## Appendix: Right-hand wave access to an overdense magnetised source

**Premises.** A uniform, cold, collisionless plasma has electron density $n$ and immobile ions. Waves travel along $\mathbf B_0=B_0\hat{\mathbf z}$, $B_0>0$, with fields $\propto e^{i(kz-\omega t)}$. The electron charge is $-e$, and $\omega_c=eB_0/m$ is positive. Right-hand (R) means that $\mathbf E$ rotates in time from $\hat{\mathbf x}$ to $\hat{\mathbf y}$, so $\mathbf E_R\propto(1,i)$; left-hand (L) means $\mathbf E_L\propto(1,-i)$. Further, $\omega_p^2=ne^2/(\varepsilon_0m)$, $n_{\rm crit}=\varepsilon_0m\omega^2/e^2$, and $N=ck/\omega$.

### Wrong attempt

*The argument in this section is wrong.* The linearised electron equation,

$$-i\omega m\mathbf v=-e(\mathbf E+\mathbf v\times\mathbf B_0),$$

gives denominators $\omega-\omega_c$ for R and $\omega+\omega_c$ for L. "Because the electron charge is negative, $\omega_c$ must now be replaced by $-\omega_c$." Hence

$$N_{R,\rm wrong}^2=1-\frac{\omega_p^2}{\omega(\omega+\omega_c)},\qquad N_{L,\rm wrong}^2=1-\frac{\omega_p^2}{\omega(\omega-\omega_c)}.$$

The wrong conclusion is that, for $\omega_c>\omega$, the R wave is cut off at $n_{\rm crit}(1+\omega_c/\omega)$ and the L wave has no density cutoff.

### Symptom

Without a wave, the electron equation has the solution $\mathbf v\propto(\cos\omega_ct,\sin\omega_ct)$, a right-hand rotation. An R field of amplitude $E_0$ at $\omega=\omega_c$ keeps step with it. Starting from rest, the electron acquires

$$\mathbf v=-\frac{eE_0t}{m}(\cos\omega_ct,\sin\omega_ct),$$

which grows without bound. The R response must therefore be singular at $\omega=\omega_c$, yet $N_{R,\rm wrong}^2$ there equals the finite value $1-\omega_p^2/(2\omega^2)$.

### Faulty line

The fault is the replacement $\omega_c\to-\omega_c$. The force $-e\,\mathbf v\times\mathbf B_0$ already contains the negative charge, so the replacement counts its sign twice.

### Mended derivation

For $\mathbf E_R\propto(1,i)$, $\mathbf v\times\hat{\mathbf z}=i\mathbf v$. The electron equation becomes

$$-i(\omega-\omega_c)\mathbf v=-\frac{e}{m}\mathbf E_R,\qquad \mathbf v=-\frac{ie}{m(\omega-\omega_c)}\mathbf E_R.$$

Maxwell's equations for a transverse wave give $N^2\mathbf E=\mathbf E+i\mathbf J/(\varepsilon_0\omega)$. With $\mathbf J=-en\mathbf v$,

$$N_R^2=1-\frac{\omega_p^2}{\omega(\omega-\omega_c)}.$$

For L, $\mathbf v\times\hat{\mathbf z}=-i\mathbf v$ reverses the sign before $\omega_c$:

$$N_L^2=1-\frac{\omega_p^2}{\omega(\omega+\omega_c)}.$$

When $\omega_c>\omega$, $N_R^2=1+\omega_p^2/[\omega(\omega_c-\omega)]>1$ at every $n>0$: the R wave has no density cutoff. Setting $N_L^2=0$ gives the L cutoff,

$$n_L=n_{\rm crit}\left(1+\frac{\omega_c}{\omega}\right).$$

### Size of the error

An oxygen source is driven at 915 MHz with 0.04 T at the window. There $\omega_c/\omega$ = 1.22, $n_{\rm crit}$ = 1.04 × 10¹⁰ cm⁻³ and $n_L$ = 2.31 × 10¹⁰ cm⁻³. The slip assigns this last density to the R wave as a cutoff that it does not have.

The real part of $N$ is plotted against electron density, with the drive frequency held at 915 MHz and the field at 0.04 T. The mended R curve rises steadily from 1, while the wrong one, which is in truth that of the L wave, falls to zero at $n_L$ and stays there.

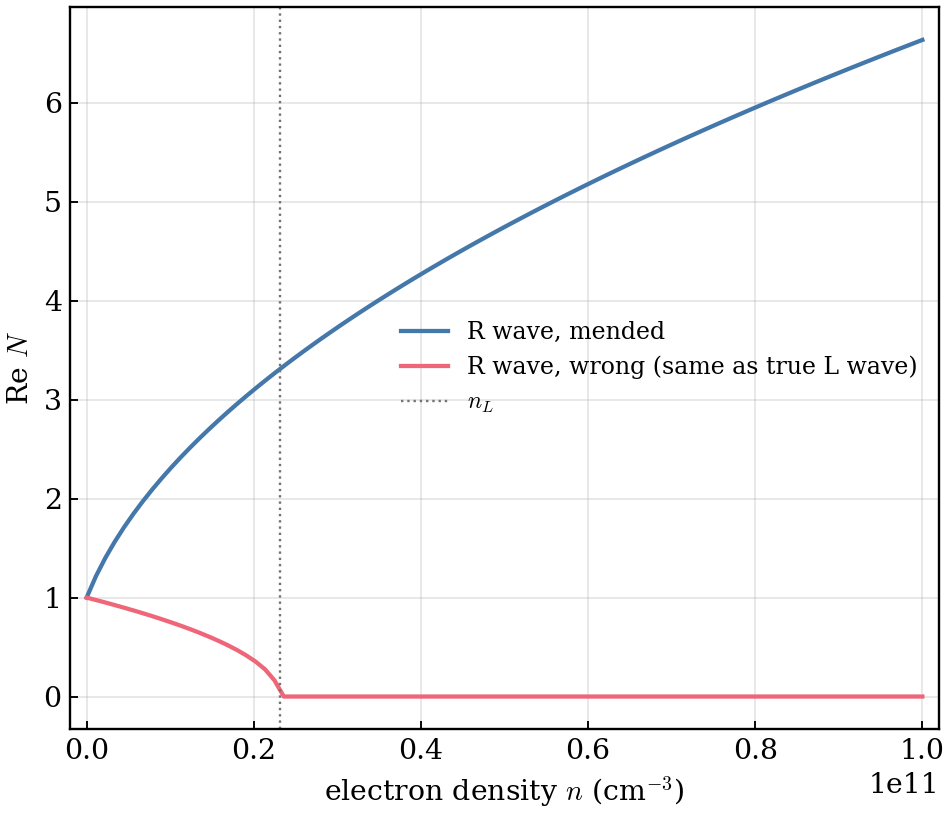

For an assumed electron density of 10¹¹ cm⁻³ in the model plasma at the window field:

| R wave | Wrong | Mended |
|---|---:|---:|
| $N_R^2$ | −3.33 | 44.0 |
| Behaviour | amplitude falls to $1/\mathrm e$ of its value in 2.86 cm | propagates with wavelength 4.94 cm |

The error in $N_R^2$, wrong minus mended, is

$$\frac{n}{n_{\rm crit}}\,\frac{2\omega_c/\omega}{1-(\omega_c/\omega)^2},$$

or −47.4. It turns a propagating wave into an evanescent one.